The Casimir formula and the quadrupole constant B: the ²D5/2 level of ⁶³Cu

PROBLEM

A free ⁶³Cu atom in the vapour of a copper sputter source is in the level 3d⁹4s² ²D5/2, with no external field and no collisions. Its 3d shell lacks one electron, so the electrons together have orbital angular momentum 2, spin 1/2 and total angular momentum J = 5/2. The nucleus is described by a model with an assumed spin I = 1.5 = 3/2 and an assumed magnetic moment μ_I = +2.2 μ_N, where μ_N is the nuclear magneton.

The nuclear and electronic angular momenta couple to a total F, which runs from |I − J| to I + J. This gives four hyperfine levels, F = 1, 2, 3 and 4. Their energies E_F rise with F, and their spacings are given by these made-up readings:

ν₄₃ = (E₄ − E₃)/h = 3160 MHz
ν₃₂ = (E₃ − E₂)/h = 2160 MHz
ν₂₁ = (E₂ − E₁)/h = 1340 MHz

Results that rest on these inputs belong to the model and are not data for the real isotope.

(a) Derive the shift of a level F caused by the electric quadrupole moment Q of the nucleus, in terms of a constant B.

(b) Derive B and the magnetic constant A for one electron outside closed shells, and adapt both to the 3d⁹ shell.

(c) Find A and B from two of the readings and check them against the third.

(d) Find Q without using a radial wave function. Then find the radial average ⟨r⁻³⟩ and the field gradient at the nucleus.

(e) Predict A and B for the level ²D3/2 of the same configuration.

The constants are

e = 1.602 × 10⁻¹⁹ C
h = 6.626 × 10⁻³⁴ J·s
c = 2.998 × 10⁸ m/s
μ_B = 9.274 × 10⁻²⁴ J/T (Bohr magneton)
μ_N = 5.051 × 10⁻²⁷ J/T
μ₀/4π = 1.000 × 10⁻⁷ T²·m³/J
a₀ = 5.292 × 10⁻¹¹ m (Bohr radius)

SOLUTION

Premises and conventions

We use SI units, with e > 0 and electron charge −e. Angular momenta are measured in units of ħ. A and B are energies, so A/h and B/h are frequencies. Greek indexes run over x, y and z.

The hyperfine interaction is taken to first order within one level of fixed I and J, and the magnetic dipole and electric quadrupole terms are kept. The nuclear state has definite parity.

From part (b) on, the electrons occupy nonrelativistic orbitals of a central field, with one radial function for the whole 3d shell and an assumed electron spin g factor of 2. Closed shells are taken as spherical and unpolarised, so they produce neither a magnetic field nor an anisotropic field gradient at the nucleus.

(a) The Casimir formula

Step 1. Expand the electrostatic energy.

Let ρ(X) be the nuclear charge density at a position X measured from the centre of the nucleus, and let V be the electrostatic potential of the electrons. The interaction energy is ∫ρV d³X. Expand V in a Taylor series about X = 0.

The constant term shifts all F levels equally. The linear term contains the electric dipole moment of the nucleus, which vanishes for a state of definite parity. The quadratic term is

(1/2) Σ V_αβ ∫ρ X_α X_β d³X,

where V_αβ = ∂²V/∂X_α∂X_β at X = 0 is called the field gradient tensor.

The isotropic part of V_αβ multiplies the scalar ∫ρX² d³X and again shifts all F levels equally. We drop it and let V_αβ denote the traceless part. A multiple of δ_αβ can then be subtracted from X_α X_β without changing the sum, which gives

H_Q = (1/6) Σ V_αβ Q_αβ,   Q_αβ = ∫ρ (3X_α X_β − δ_αβ X²) d³X.   (1)

The quadrupole moment is defined by eQ = ⟨Q_zz⟩ in the nuclear state with projection M_I = I. Thus Q is an area. It is positive for a charge distribution stretched along the spin axis and negative for a flattened one.

Step 2. Replace the tensors by angular momentum operators.

Both tensors in (1) are symmetric and traceless, that is, of rank 2. By the Wigner–Eckart theorem, all such tensor operators are proportional to one another within a multiplet of fixed angular momentum. For the nucleus we may therefore use

T_αβ(I) = (3/2)(I_α I_β + I_β I_α) − δ_αβ I(I+1),

and for the electrons the same expression in J. In the state M_I = I the zz component is 3I² − I(I+1) = I(2I−1). This fixes the constants of proportionality:

Q_αβ = eQ T_αβ(I) / [I(2I−1)],
V_αβ = ⟨V_zz⟩ T_αβ(J) / [J(2J−1)].

Here ⟨V_zz⟩ is taken in the electronic state M_J = J. The tensor T vanishes for angular momentum 0 or 1/2, so a quadrupole shift requires I ≥ 1 and J ≥ 1. We define

B = eQ⟨V_zz⟩.   (2)

Step 3. Contract the two tensors.

Nuclear operators commute with electronic ones, so Σ I_α I_β J_α J_β = (I·J)². In the other ordering, the commutation rules J × J = iJ and I × I = iI produce an extra term:

Σ I_α I_β J_β J_α = (I·J)² + I·J.

The three products that contain δ_αβ contribute −3, −3 and +3 times I(I+1)J(J+1). Collecting everything,

Σ T_αβ(I) T_αβ(J) = 9(I·J)² + (9/2) I·J − 3I(I+1)J(J+1).

Inserting this in (1) gives

H_Q = B [3(I·J)² + (3/2) I·J − I(I+1)J(J+1)] / [2I(2I−1)J(2J−1)].

Step 4. Evaluate in a state of given F.

Squaring the vector sum F = I + J shows that I·J has the eigenvalue K/2, where

K = F(F+1) − I(I+1) − J(J+1).

The quadrupole shift is therefore

E_Q = B [(3/4)K(K+1) − I(I+1)J(J+1)] / [2I(2I−1)J(2J−1)].   (3)

This is the Casimir formula. For the top level, F = I + J, we have K = 2IJ, and (3) reduces to E_Q = B/4.

(b) The constants for one electron and for one hole

Step 5. Find the field gradient of one electron.

An electron at distance r from the nucleus and polar angle θ contributes

V_zz = −(e/4πε₀)(3cos²θ − 1)/r³.

We need its average in an orbital with orbital angular momentum l ≥ 1, total angular momentum j = l ± 1/2 and projection m = j. The radial part gives ⟨r⁻³⟩. The angular part follows from the spherical harmonics Y(l, m_l).

For j = l + 1/2 the state has m_l = l and spin up. Its angular density is |Y(l, l)|², proportional to (sin θ)^(2l).

For j = l − 1/2 the Clebsch–Gordan weights are 2l/(2l+1) for m_l = l with spin down and 1/(2l+1) for m_l = l − 1 with spin up. Since |Y(l, l−1)|² = 2l cot²θ |Y(l, l)|², the density is proportional to (1 + cot²θ)(sin θ)^(2l) = (sin θ)^(2l−2).

In both cases the density is proportional to (sin θ)^(2j−1), and the volume element supplies one more factor sin θ. Let S(n) be the integral of sinⁿθ from 0 to π. Integration by parts gives S(n+2) = S(n)(n+1)/(n+2), so

⟨cos²θ⟩ = 1 − S(2j+2)/S(2j) = 1/(2j+2),
⟨3cos²θ − 1⟩ = −(2j−1)/(2j+2).

This minus sign cancels that of the electron charge, and (2) becomes

B = (e²Q/4πε₀) ⟨r⁻³⟩ (2j−1)/(2j+2).   (4)

Step 6. Find the magnetic constant of one electron.

Let n be the unit vector from the nucleus to the electron and s the electron spin. The orbital current (Biot–Savart law) and the spin dipole together produce at the nucleus the magnetic field

b = −(μ₀/4π)(2μ_B/r³) N,   N = l − s + 3n(n·s).

There is no contact term, because an orbital with l ≥ 1 vanishes at the nucleus. The energy of the nuclear moment in this field is −(μ_I/I) I·b.

Within a level of given j, the projection theorem replaces the vector N by the vector j times ⟨N·j⟩/[j(j+1)]. With j = l + s, n·l = 0 and (n·s)² = 1/4,

N·j = l(l+1) − 3/4 + 3/4 = l(l+1).

The magnetic energy thus has the form A I·J, with eigenvalue AK/2 and

A = (μ₀/4π) 2μ_B (μ_I/I) ⟨r⁻³⟩ l(l+1)/[j(j+1)].   (5)

Step 7. Go from one electron to one hole.

The 3d⁹ state with J = j and M_J = j is a full 3d shell from which the orbital with m = −j has been removed. The field and the field gradient are sums over the occupied orbitals, and both sums vanish for the full shell. Each therefore equals minus the contribution of the missing orbital.

The orbitals m = −j and m = +j are related by time reversal. They have the same charge density but opposite currents and opposite spin densities. For the magnetic field the two sign changes cancel, so (5) holds for the hole as it stands. For the field gradient a single sign change remains:

B = σ (e²Q/4πε₀) ⟨r⁻³⟩ (2j−1)/(2j+2),   (6)

with σ = +1 for one electron and σ = −1 for one hole.

Step 8. Eliminate the radial average.

Under our premises, (5) and (6) contain the same ⟨r⁻³⟩, so it cancels in the ratio. With ε₀μ₀ = 1/c²,

B/A = σ e²c² Q I j(2j−1) / [4μ_B μ_I l(l+1)].

Solving for Q,

Q = σ (B/A) × 4l(l+1)/[I j(2j−1)] × μ_B μ_I/(ec)².   (7)

(c) A and B from the readings

Measured from the unsplit level, the energies are

E_F = AK/2 + C_F B,

where C_F is the coefficient of B in (3). For I = 3/2 and J = 5/2 we have I(I+1) = 15/4 and J(J+1) = 35/4, and the denominator of (3) is 60. The four levels have

F = 4:  K = 15/2,  C₄ = 1/4
F = 3:  K = −1/2,  C₃ = −11/20
F = 2:  K = −13/2,  C₂ = −1/10
F = 1:  K = −21/2,  C₁ = 7/10

Each level is (2F+1)-fold degenerate. The weighted sum 9C₄ + 7C₃ + 5C₂ + 3C₁ is zero, so the quadrupole term leaves the mean energy unchanged.

Differences of neighbouring levels give

hν₄₃ = 4·A + (4/5)·B,
hν₃₂ = 3·A − (9/20)·B,
hν₂₁ = 2·A − (4/5)·B.

If B were zero, each interval divided by its upper F would equal A/h. The readings give 790 MHz, 720 MHz and 670 MHz for these quotients, so a quadrupole term is needed.

Adding the first and third equations removes B, and subtracting twice the third from the first removes A:

A/h = (ν₄₃ + ν₂₁)/6 = 4500 MHz / 6 = 750 MHz,

B/h = (5/12)(ν₄₃ − 2ν₂₁) = (5/12) × 480 MHz = 200 MHz.

The middle equation then predicts

ν₃₂ = 2250 MHz − 90 MHz = 2160 MHz,

which equals the remaining reading. The shifts of the four levels, divided by h, are

F = 4:  magnetic 2812.5 MHz, quadrupole 50.0 MHz, total 2862.5 MHz
F = 3:  magnetic -187.5 MHz, quadrupole -110.0 MHz, total -297.5 MHz
F = 2:  magnetic -2437.5 MHz, quadrupole -20.0 MHz, total -2457.5 MHz
F = 1:  magnetic -3937.5 MHz, quadrupole 140.0 MHz, total -3797.5 MHz

The quadrupole constant B is varied in the figure, which shows each interval divided by its upper F, with A/h held at 750 MHz. At B = 0 the three quotients all equal A/h, and as B grows ν₄₃/4 rises while ν₃₂/3 and ν₂₁/2 fall. All three lines meet their readings at the same value, B/h = 200 MHz.

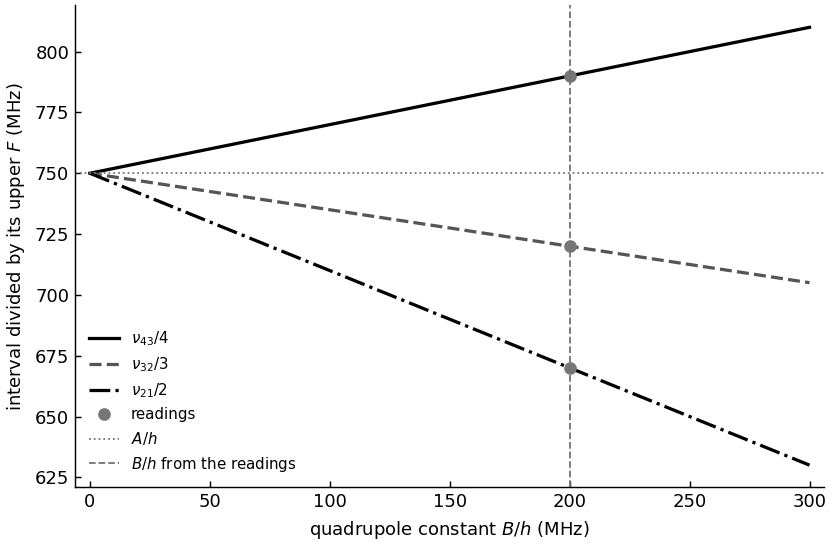

(d) Quadrupole moment, radial average and field gradient

Put σ = −1, l = 2, j = 5/2 and I = 3/2 in (7):

Q = −(8/5)(B/A) × [μ_B/(ec)] × [μ_I/(ec)].

A magnetic moment has the unit J/T = A·m², and ec has the unit C·m/s = A·m, so each square bracket is a length. With μ_I = 1.111 × 10⁻²⁶ J/T,

Q = −(8/5) × 0.2667 × 1.931 × 10⁻¹³ m × 2.313 × 10⁻¹⁶ m
  = −1.91 × 10⁻²⁹ m² = −19.1 fm².

The model nucleus has Q < 0 and is flattened along its spin axis. A positive B goes with a negative Q here because the open shell holds a hole.

For the radial average, solve (5) with the same quantum numbers:

⟨r⁻³⟩ = (35/32) A / [(μ₀/4π) μ_B μ_I].

The numerator contains A = 4.970 × 10⁻²⁵ J. The square bracket has the unit (T²·m³/J)(J/T)² = J·m³ and the value 1.031 × 10⁻⁵⁶ J·m³. Hence

⟨r⁻³⟩ = 5.27 × 10³¹ m⁻³ = 7.82 a₀⁻³.

The field gradient in the state M_J = 5/2 follows from (2), with B = 1.325 × 10⁻²⁵ J and 1 J/C = 1 V:

⟨V_zz⟩ = B/(eQ) = −4.34 × 10²² V/m².

Its sign agrees with steps 5 and 7. The hole acts as a positive charge concentrated around the equator, where 3cos²θ − 1 is negative.

(e) The level ²D3/2

This level has the same hole, with l = 2 and the same ⟨r⁻³⟩, but j = 3/2. By (5), A is proportional to 1/[j(j+1)], so it grows by the factor (35/4)/(15/4) = 7/3. By (6), B is proportional to (2j−1)/(2j+2), which changes from 4/7 to 2/5, a factor of 7/10. For ²D3/2 the model therefore gives

A/h = (7/3) × 750 MHz = 1750 MHz,

B/h = (7/10) × 200 MHz = 140 MHz.